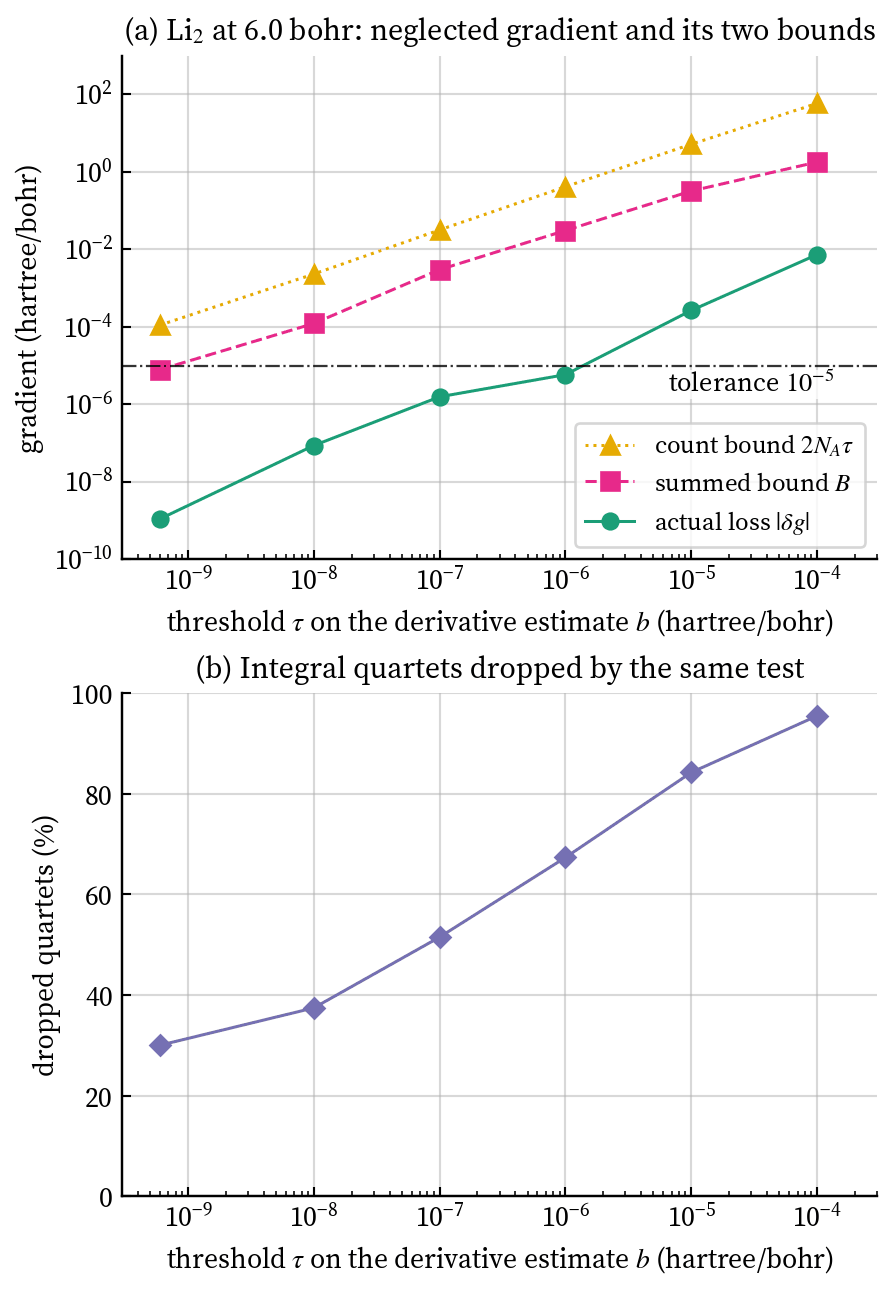

**Examiner:** These are Hartree–Fock forces for stretched Li₂, with the electron density held fixed. A quartet of basis functions is skipped when its estimated force contribution $b$ is below $\tau$. You want a guarantee that skipping costs at most $10^{-5}$ hartree/bohr. Choose $\tau$.

**Student:** $10^{-6}$. The teal point there is just under the tolerance line, and about two thirds of the quartets disappear.

**Examiner:** To plot that teal point, someone had to calculate the very terms you want to skip. The magenta bound $B$ needs only upper limits on their sizes, added without regard to sign. Go straight up to it.

**Student:** It's more than three decades above the line. So the loss is acceptable here, but I couldn't have promised it. I need a magenta square below the line, and only one qualifies. I'll set $\tau$ there.

**Examiner:** What does the promise cost?

**Student:** In panel (b), the dropped share falls from about 67% to 30%. I therefore keep 70% instead of 33%, roughly twice as many quartets.

**Examiner:** Is that worth paying? A related test, which skips quartets by their energy contribution, loses 2.6 times as much force at 5.3 bohr as at 6.0, with its threshold unchanged.

**Student:** My teal point, at about $6\times10^{-6}$, has less than a factor of two in hand. A rise like that would carry it over the line! A teal point at one distance doesn't license the same threshold at another. I'd also recalculate $B$ whenever the atoms move, and reset $\tau$ from it.

**Examiner:** Suppose your program can only count the $N_A$ dropped terms for an atom, not sum their limits.

**Student:** Then I must use the yellow bound, $2N_A\tau$, which treats every dropped term as if it were as large as $\tau$. Even its leftmost triangle is about ten times too high. Dividing that $\tau$ by 20 would be enough: a lower threshold can't drop more terms, so the bound falls by at least the same factor.